# Subject: Does a 5% satellite mean weak hybridization?

Hi Nilufar,

No. Please don't set the hybridization from the satellite weight alone. For your case, with charge-transfer energy $\Delta=9$ eV and a satellite carrying 5% of the core-photoemission intensity, the weight allows both a weakly and a strongly hybridized ion. The satellite's distance from the main line decides between them.

Follow the dotted line up from the bottom of the map and note each height at which it meets the contour marked 0.05. Half of each height is a possible $V_{\rm eff}$, the coupling between the empty-shell configuration $d^0$ and $d^1L$, in which one ligand electron has moved to the metal.

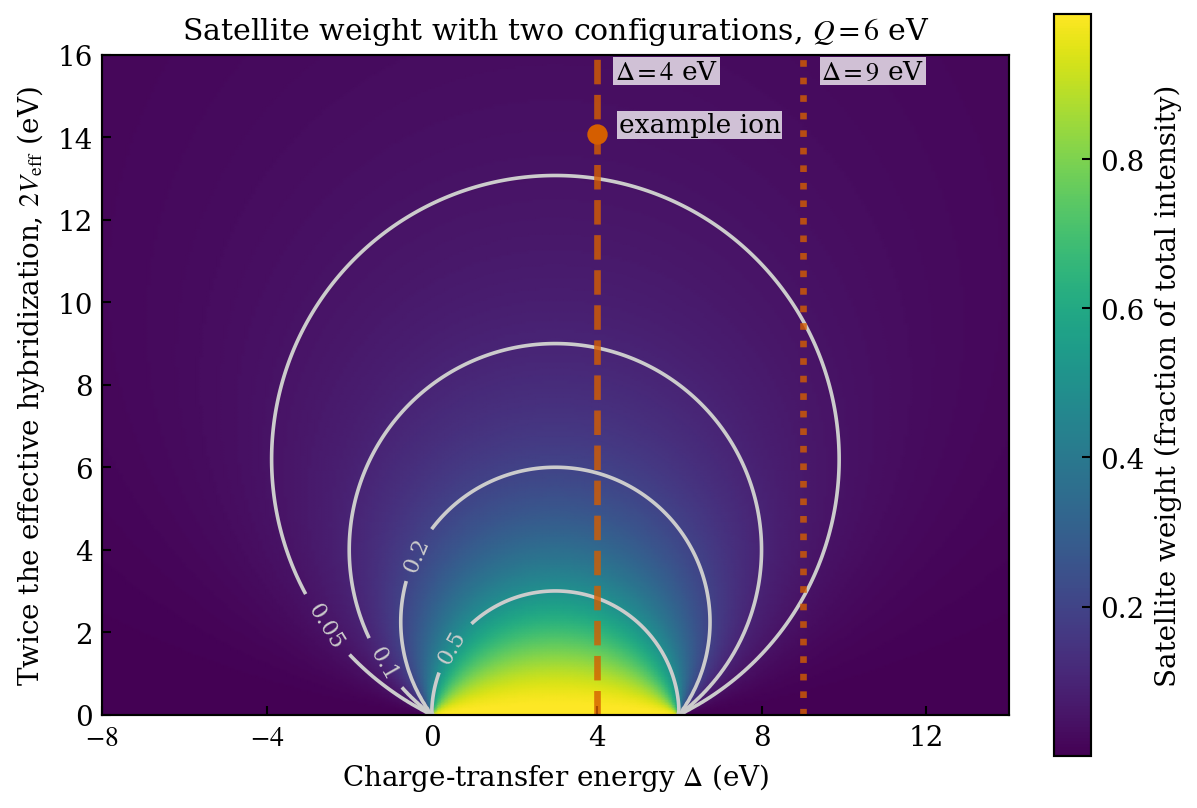

The two answers differ by more than a factor of three. Between them the satellite is stronger than 5%; beyond the upper one, more hybridization makes it weaker.

The reason is geometric. Mark the points 0 and 6 eV on the bottom axis, where the contours converge. Their spacing is $Q$, the energy by which the core hole pulls down a d electron. From any point on the map, draw straight lines to these two marks. If the angle between the lines is $\alpha$, the satellite weight is $\sin^2(\alpha/2)$. Low on the dotted line, you see the segment between the marks almost edge-on, so $\alpha$ is small. High up, you face it more squarely, but from far away, and $\alpha$ is small again. In physical terms, $\alpha/2$ is how far the core hole turns the mixing of the two configurations. Very weak coupling leaves little mixing to change here, and very strong coupling holds it near half and half with or without the hole.

The same drawing gives you the test. The separation between satellite and main line is

$$\sqrt{(\Delta-Q)^2+(2V_{\rm eff})^2},$$

which is the length of the line to the 6 eV mark. Both axes have the same scale, so a ruler will do. From the lower crossing I get about 4 eV, from the upper about 10 eV. **Check which of these your spectrum is closer to, and take that crossing.**

One caution before you reuse the resulting $V_{\rm eff}$: this map keeps only two configurations. For the model ion at the orange dot, letting more electrons transfer raises the strongest satellite from 0.043 to 0.20 and shrinks its separation from 14.2 to 9.7 eV. So refit $V_{\rm eff}$ if you move to a larger calculation.

Best,
Tomás